# How a gas chooses between two oxides

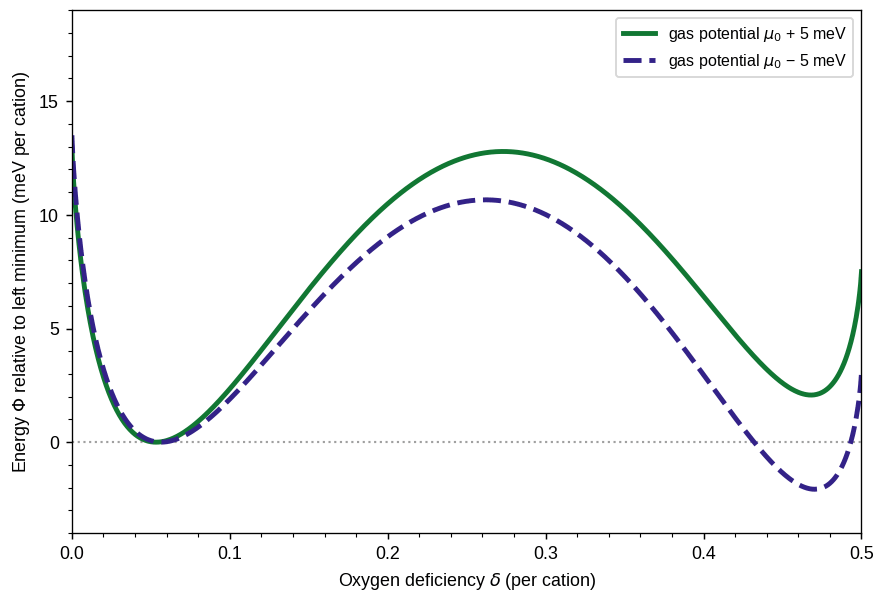

A metal oxide MO₂ in hot oxygen gas can lose some of its oxygen. The deficiency $\delta$ counts the missing oxygen atoms per metal atom (the metal atoms are the cations). The curves show a free energy $\Phi$, which includes the effect of disorder, for a simple model oxide at 1200 K in which the vacant oxygen sites attract one another. Each valley is a composition at which the oxide can settle: one nearly full of oxygen, the other strongly depleted. The deeper valley is the stable one.

Follow the solid curve from its left valley to its right valley, then do the same with the dashed curve. The valleys hardly shift sideways, yet their order of depth reverses. Only the gas has changed.

## The gas tilts the landscape

Every oxygen atom that leaves the oxide joins the gas, where it has a free energy $\mu$, the gas potential. Losing $\delta$ atoms per cation therefore adds $\mu\delta$ to $\Phi$. Raising $\mu$ lifts the landscape in proportion to $\delta$, so the depleted side rises most.

The figure lets you test this. Read the horizontal distance between the two valleys of either curve and multiply it by 10 meV, the difference in $\mu$ between the curves. The result, about 4 meV, should be the vertical distance between the two right-hand valleys. It is.

How large a change in the gas is that? For an ideal gas of O₂ at fixed temperature, $\mu$ per atom contains $\tfrac12 kT\ln p$, where $p$ is the pressure and $kT\approx103$ meV. A step of 10 meV needs a pressure ratio of

$$e^{2\times10/103}\approx1.2.$$

Lowering the pressure by less than a fifth is enough to make the other oxide the stable one.

## Why so small a difference decides

On the dashed curve, the right valley lies only about 2 meV below the left one, some fifty times less than $kT$. Thermal agitation might be expected to blur such a difference. But the vertical axis gives energy *per cation*, and a crystal has many. For a grain of 10,000 cations, the difference between the two uniform states is

$$10\,000\times2\ \text{meV}=20\ \text{eV}\approx200\,kT.$$

At equilibrium, the grain is then about $e^{200}$ times more likely to be found in the deeper valley. A sharp choice between phases comes from many atoms sharing a small preference.

The hill between the valleys is multiplied in the same way. A crystal can therefore linger in the higher valley after the gas has changed, until a region of the new phase forms and grows.